\section{Negative drain-current transient of fixed charge partitions}

A quasi-static transistor model adds the time derivative of a stored charge to the stationary drain current. If a fixed fraction of the channel charge is assigned to the drain, a rising gate voltage makes the modelled drain current of a saturated device start with the wrong sign. This section derives the size and duration of that transient, shows from the transport equation that it is spurious, and finds what is lost when the drain fraction is set to zero.

\subsection{Premises and conventions}

The device is an n-channel MOSFET with channel length $L$, width $W$ and gate-oxide capacitance per area $C_{ox}$. Source and body are grounded. The coordinate $x$ runs from the source, $x=0$, to the drain, $x=L$. Terminal currents are positive when they enter the device, and $i(x,t)$ is the conventional channel current in the direction from drain to source, so that $i_D(t)=i(L,t)$. The premises are as follows.

\begin{enumerate}
\item The gradual-channel approximation holds, and the inversion charge per area is
\begin{equation}
Q_i'(x,t)=-C_{ox}U(x,t),\qquad U=v_{GS}-V_T-\alpha v(x,t)\ge 0 ,
\label{eq:U}
\end{equation}
where $v$ is the channel potential relative to the source, $V_T$ is the constant threshold voltage and $\alpha$ is the constant body-effect coefficient.
\item Electrons move by drift with constant mobility $\mu$. Diffusion, velocity saturation and channel-length modulation are left out.
\item At the source $v=0$, hence $U(0,t)=V_{ov}(t)=v_{GS}(t)-V_T$ for $v_{GS}\ge V_T$. Below threshold the channel is empty.
\item The device is saturated, $v_{DS}\ge V_{ov}/\alpha$, and the channel is pinched off at the drain: $U(L,t)=0$.
\item Overlap and junction capacitances are excluded, so all currents and charges are those of the intrinsic channel.
\end{enumerate}

The gate crosses threshold at $t=0$ and then rises linearly,
\begin{equation}
V_{ov}(t)=at,\qquad a>0,\quad t\ge 0 .
\label{eq:ramp}
\end{equation}

\subsection{Transport equation of the channel}

The drift current is the charge per length, $WC_{ox}U$, times the electron speed toward the drain, $\mu\,\partial v/\partial x$. At a given time the gate voltage is the same for all $x$, so \eqref{eq:U} gives $\partial v/\partial x=-(1/\alpha)\,\partial U/\partial x$. Therefore
\begin{equation}
i(x,t)=-\frac{\mu WC_{ox}}{\alpha}\,U\frac{\partial U}{\partial x}
=-\frac{\mu WC_{ox}}{2\alpha}\frac{\partial U^2}{\partial x}.
\label{eq:i}
\end{equation}

Between $x$ and $x+dx$ the current $i(x+dx,t)$ enters from the drain side and $i(x,t)$ leaves toward the source. Their difference is the rate at which the charge $WQ_i'\,dx$ changes:
\begin{equation}
\frac{\partial i}{\partial x}=W\frac{\partial Q_i'}{\partial t}=-WC_{ox}\frac{\partial U}{\partial t}.
\label{eq:cont}
\end{equation}
Inserting \eqref{eq:i} yields
\begin{equation}
\frac{\partial U}{\partial t}=\frac{\mu}{2\alpha}\frac{\partial^2U^2}{\partial x^2}.
\label{eq:pde}
\end{equation}

\subsection{Stationary current and charge}

For a constant overdrive the left side of \eqref{eq:pde} vanishes, so $U^2$ is linear in $x$. The boundary values $V_{ov}^2$ and $0$ fix it:
\begin{equation}
U(x)=V_{ov}\sqrt{1-x/L}.
\label{eq:profile}
\end{equation}
The slope of $U^2$ is $-V_{ov}^2/L$, and \eqref{eq:i} gives the transport current
\begin{equation}
I_T=\frac{\mu C_{ox}W}{2\alpha L}V_{ov}^2 .
\label{eq:IT}
\end{equation}
The total inversion charge follows with $y=x/L$:
\begin{equation}
q_I=-WLC_{ox}V_{ov}\int_0^1\sqrt{1-y}\,dy=-\frac23WLC_{ox}V_{ov}.
\label{eq:qI}
\end{equation}

\subsection{Where a drain charge comes from}

The continuity equation itself defines a drain charge. Integration by parts gives
\begin{equation}
\int_0^L i\,dx=L\,i(L,t)-\int_0^L x\frac{\partial i}{\partial x}\,dx .
\end{equation}
Solving for $i(L,t)$ and using \eqref{eq:cont},
\begin{equation}
i_D(t)=\frac1L\int_0^L i\,dx+\frac{d}{dt}\left[W\int_0^L\frac xL\,Q_i'(x,t)\,dx\right].
\label{eq:WD}
\end{equation}
By \eqref{eq:i}, the first term is $\mu WC_{ox}[U^2(0,t)-U^2(L,t)]/(2\alpha L)$. With $U(L,t)=0$ this is $I_T$ evaluated at the instantaneous overdrive. No slow variation has been assumed up to here: \eqref{eq:WD} holds with the actual, time-dependent charge distribution.

The quasi-static approximation replaces that distribution by the stationary profile \eqref{eq:profile} at the instantaneous gate voltage. The bracket then becomes
\begin{equation}
q_D=-WLC_{ox}V_{ov}\int_0^1y\sqrt{1-y}\,dy=-\frac{4}{15}WLC_{ox}V_{ov}=\frac25\,q_I .
\label{eq:qD}
\end{equation}
The substitution $s=1-y$ turns the integral into $\int_0^1(s^{1/2}-s^{3/2})\,ds=2/3-2/5=4/15$. In saturation the linear weight $x/L$ thus amounts to a drain fraction of $2/5$.

A fixed partition postulates more generally
\begin{equation}
q_D=f\,q_I,\qquad q_S=(1-f)\,q_I,\qquad 0\le f\le1,
\label{eq:f}
\end{equation}
with constant $f$. Equal division has $f=1/2$, and assignment of the whole charge to the source has $f=0$.

\subsection{Drain current during the ramp}

The quasi-static drain current is $i_D=I_T+dq_D/dt$. From \eqref{eq:ramp}, \eqref{eq:qI} and \eqref{eq:f}, $q_D=-\frac23fWLC_{ox}at$, whose derivative is constant. With \eqref{eq:IT},
\begin{equation}
i_D(t)=\frac{\mu C_{ox}Wa^2t^2}{2\alpha L}-\frac23\,f\,WLC_{ox}a ,\qquad t>0 .
\label{eq:main}
\end{equation}
The transport term grows from zero as $t^2$, whereas the charging term has its full value as soon as the gate passes threshold. For $f>0$ the current therefore jumps at $t=0$ to
\begin{equation}
i_D(0^+)=-\frac23\,f\,WLC_{ox}a .
\label{eq:spike}
\end{equation}
It then increases monotonically and vanishes when the two terms are equal:
\begin{equation}
t_0^2=\frac23fWLC_{ox}a\cdot\frac{2\alpha L}{\mu C_{ox}Wa^2}=\frac{4f\alpha L^2}{3\mu a},
\end{equation}
that is,
\begin{equation}
\boxed{\,t_0=L\sqrt{\frac{4f\alpha}{3\mu a}}\,}
\label{eq:t0}
\end{equation}
The current is negative for $0<t<t_0$ and positive afterwards, provided the ramp and saturation last that long. A faster ramp shortens the transient as $a^{-1/2}$ but raises its initial magnitude in proportion to $a$.

The charge that the model sends out of the drain terminal follows by integration. Let $K=\mu C_{ox}Wa^2/(2\alpha L)$, so that $Kt_0^2=\frac23fWLC_{ox}a$. Then
\begin{equation}
q_-=-\int_0^{t_0}i_D\,dt=Kt_0^3-\frac13Kt_0^3=\frac49\,f\,WLC_{ox}a\,t_0 .
\label{eq:qminus}
\end{equation}
It scales as $a^{1/2}$, because $t_0$ scales as $a^{-1/2}$.

\subsection{Why the negative current is spurious}

The transport equation forbids a negative drain current under the stated premises. Since $U^2(L,t)=0$, equation \eqref{eq:i} at the drain reads
\begin{equation}
i(L,t)=\frac{\mu WC_{ox}}{2\alpha}\lim_{h\to0^+}\frac{U^2(L-h,t)}{h}\ge0 .
\label{eq:sign}
\end{equation}
The pinched-off end has no electrons to supply to the channel. It can collect them, which is a positive $i_D$. The negative sign in \eqref{eq:main} thus contradicts the model from which its two terms were taken.

For the linear ramp the filling of the channel can be followed explicitly. Try a straight front that moves with speed $u$,
\begin{equation}
U(x,t)=\begin{cases}A\,(ut-x), & 0\le x\le ut,\\ 0, & x>ut.\end{cases}
\label{eq:wave}
\end{equation}
Behind the front the left side of \eqref{eq:pde} is $Au$ and the right side is $\mu A^2/\alpha$, so $A=\alpha u/\mu$. The source condition $U(0,t)=Aut=at$ requires $\alpha u^2/\mu=a$. Hence
\begin{equation}
u=\sqrt{\frac{\mu a}{\alpha}},\qquad \tau=\frac Lu=L\sqrt{\frac{\alpha}{\mu a}} .
\label{eq:tau}
\end{equation}
At the front both $U$ and the current \eqref{eq:i} vanish, so no charge is lost there. The channel is empty at $t=0$, and $U(L,t)=0$ until $t=\tau$. All conditions are met for $0\le t\le\tau$. The electron speed behind the front, $-(\mu/\alpha)\,\partial U/\partial x=\mu A/\alpha=u$, equals the speed of the front, so $\tau$ is the time at which the first electrons reach the drain. Before that time $i(L,t)=0$.

Comparison of \eqref{eq:t0} with \eqref{eq:tau} gives
\begin{equation}
\frac{t_0}{\tau}=\sqrt{\frac{4f}{3}},\qquad
\frac{i_D}{WLC_{ox}a}=\frac12\left(\frac t\tau\right)^2-\frac{2f}{3}.
\label{eq:scaled}
\end{equation}
For every $f<3/4$, and so for $f=2/5$ and $f=1/2$, the negative interval ends before the first electron arrives.

The comparison of the quasi-static current \eqref{eq:scaled} with the front solution is plotted for $0<t\le\tau$, with the drain fraction fixed at $f=0$, $2/5$ and $1/2$. The curves for $f=2/5$ and $f=1/2$ start below zero and cross it at $t/\tau=$ 0.730 and 0.816, whereas the front solution stays at zero up to $\tau$. The curve for $f=0$ is never negative, but it rises above the front solution from the start.

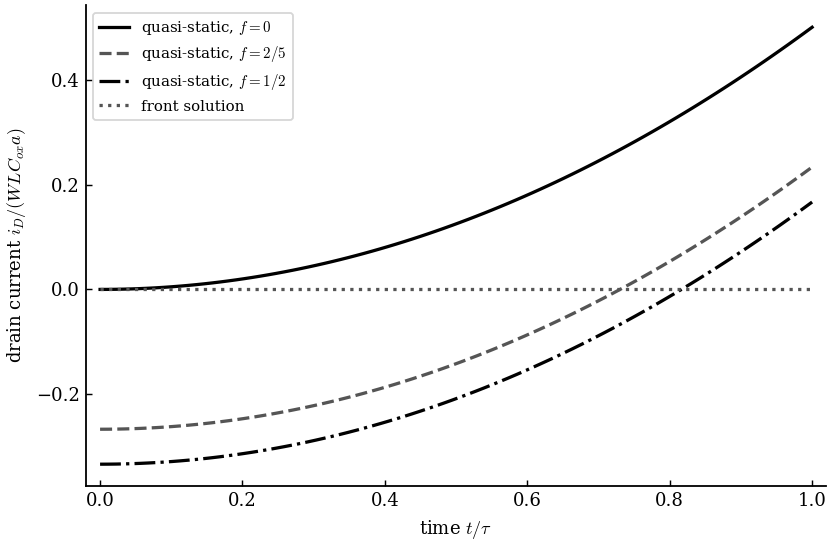

The charge identity \eqref{eq:WD} locates the error. With the profile \eqref{eq:wave} its bracket is
\begin{equation}
-WC_{ox}\int_0^{ut}\frac xL\,A(ut-x)\,dx=-\frac{WC_{ox}A u^3t^3}{6L}
=-\frac{\mu WC_{ox}a^2t^3}{6\alpha L},
\end{equation}
where $Au^3=\alpha u^4/\mu=\mu a^2/\alpha$ was used. Its time derivative is $-\mu WC_{ox}a^2t^2/(2\alpha L)$, which cancels $I_T$ at every instant before $\tau$. The weight $x/L$ is therefore not at fault. The error enters when the stationary profile, which reaches the drain at once, replaces a distribution that still ends at $x=ut$.

\subsection{The price of a zero drain fraction}

With $f=0$ the second term of \eqref{eq:main} is absent and $i_D=I_T\ge0$. The negative transient is gone, but the delay is not reproduced: at $t=\tau$ the model current has already reached $WLC_{ox}a/2$ by \eqref{eq:scaled}, while the front solution still gives zero.

There is also a small-signal cost. Define the transcapacitance from gate to drain as
\begin{equation}
C_{dg}=-\frac{\partial q_D}{\partial v_G}=\frac23\,f\,WLC_{ox},
\label{eq:Cdg}
\end{equation}
where the second form follows from \eqref{eq:qI} and \eqref{eq:f}. A gate signal of complex amplitude $v_g$, with time factor $e^{j\omega t}$ and the other terminals at constant voltage, then produces
\begin{equation}
i_d=(g_m-j\omega C_{dg})\,v_g,\qquad g_m=\frac{\partial I_T}{\partial V_{ov}}=\frac{\mu C_{ox}W}{\alpha L}V_{ov}.
\label{eq:ss}
\end{equation}
For $f=0$ one has $C_{dg}=0$, and the drain current follows the gate without phase lag.

The transport equation supplies the value that $C_{dg}$ should have. Let $V_{ov}$ now be a constant bias, and add to the stationary profile $U_0=V_{ov}\sqrt s$, $s=1-x/L$, a small term with amplitude $\hat u$. To first order in $\hat u$ the quantity $U^2/2$ changes by $p=U_0\hat u$, and \eqref{eq:pde} becomes
\begin{equation}
\frac{d^2p}{ds^2}=\kappa\,\frac{p}{\sqrt s},\qquad
\kappa=\frac{j\omega\alpha L^2}{\mu V_{ov}},\qquad p(0)=0,\quad p(1)=V_{ov}v_g .
\label{eq:lin}
\end{equation}
At order $\kappa^0$ the solution is $p=V_{ov}v_gs$. At the next order the right side is $\kappa V_{ov}v_g\sqrt s$. Two integrations, with the correction zero at both ends, give
\begin{equation}
p=V_{ov}v_g\left[s+\frac{4\kappa}{15}\left(s^{5/2}-s\right)\right]+O(\kappa^2).
\end{equation}
Because $\partial/\partial x=-(1/L)\,\partial/\partial s$, the drain current is $(\mu WC_{ox}/\alpha L)\,dp/ds$ at $s=0$:
\begin{equation}
i_d=g_mv_g\left(1-\frac{4\kappa}{15}\right)+O(\kappa^2)
=\left(g_m-j\omega\,\frac{4}{15}WLC_{ox}\right)v_g+O(\omega^2).
\label{eq:lag}
\end{equation}
Comparison with \eqref{eq:Cdg} and \eqref{eq:ss} selects $f=2/5$. Equal division gives $C_{dg}=WLC_{ox}/3$, which is too large by the factor $5/4$, and $f=0$ loses the first-order lag altogether.

The two findings are compatible because they concern different rates of change. The expansion \eqref{eq:lag} is in powers of $\omega\alpha L^2/(\mu V_{ov})$. During the ramp the relative rate of change of the overdrive is $\dot V_{ov}/V_{ov}=1/t$. Put in place of $\omega$, it gives
\begin{equation}
\frac1t\,\frac{\alpha L^2}{\mu at}=\left(\frac\tau t\right)^2 ,
\end{equation}
which exceeds one for all $t<\tau$. The negative transient thus lies where this parameter is not small. No constant $f$ serves both purposes: absence of the negative transient requires $f=0$, and the correct first-order lag requires $f=2/5$.

\subsection{Illustration: pull-down device of a CMOS inverter}

Consider the n-channel pull-down device of a model inverter with $L=$ 0.5 $\mu$m. The assumed parameters are $W=$ 5 $\mu$m, $C_{ox}=$ 0.0035 F/m$^2$, $\mu=$ 400 cm$^2$/(V\,s), $\alpha=$ 1.2, $V_T=$ 0.6 V and a supply voltage $V_{DD}=$ 3.3 V. The input rises linearly from zero to $V_{DD}$ in an assumed 100 ps, so $a=$ 33.0 V/ns. The output is taken to stay at $V_{DD}$ over the interval considered.

Equation \eqref{eq:tau} gives a front speed $u=$ 3.32 × 10⁴ m/s and an arrival time $\tau=$ 15.1 ps. At $\tau$ the overdrive is 0.497 V. The saturation limit $a\tau/\alpha=$ 0.415 V is below $V_{DD}$, and the input, at 1.10 V, is still rising. The premises of ramp and saturation therefore hold up to $\tau$. With $WLC_{ox}=$ 8.75 fF, equations \eqref{eq:spike}, \eqref{eq:t0}, \eqref{eq:qminus} and \eqref{eq:Cdg} give:

\begin{center}
\begin{tabular}{lccc}
\hline
Drain fraction $f$ & $0$ & $2/5$ & $1/2$\\
\hline
$-i_D(0^+)$ ($\mu$A) & 0 & 77.0 & 96.2\\
$t_0$ (ps) & 0 & 11.0 & 12.3\\
$q_-$ (fC) & 0 & 0.565 & 0.790\\
$C_{dg}$ (fF) & 0 & 2.33 & 2.92\\
\hline
\end{tabular}
\end{center}

For $f=2/5$ the modelled pull-down device thus begins its switching event by driving current into the output node, for 11.0 ps. According to the front solution its drain current is zero during this time. With $f=0$ the reverse current disappears, but at $t=\tau$ the model already draws 144 $\mu$A from the output, where the front solution has the first electrons just arriving, and its $C_{dg}$ is zero.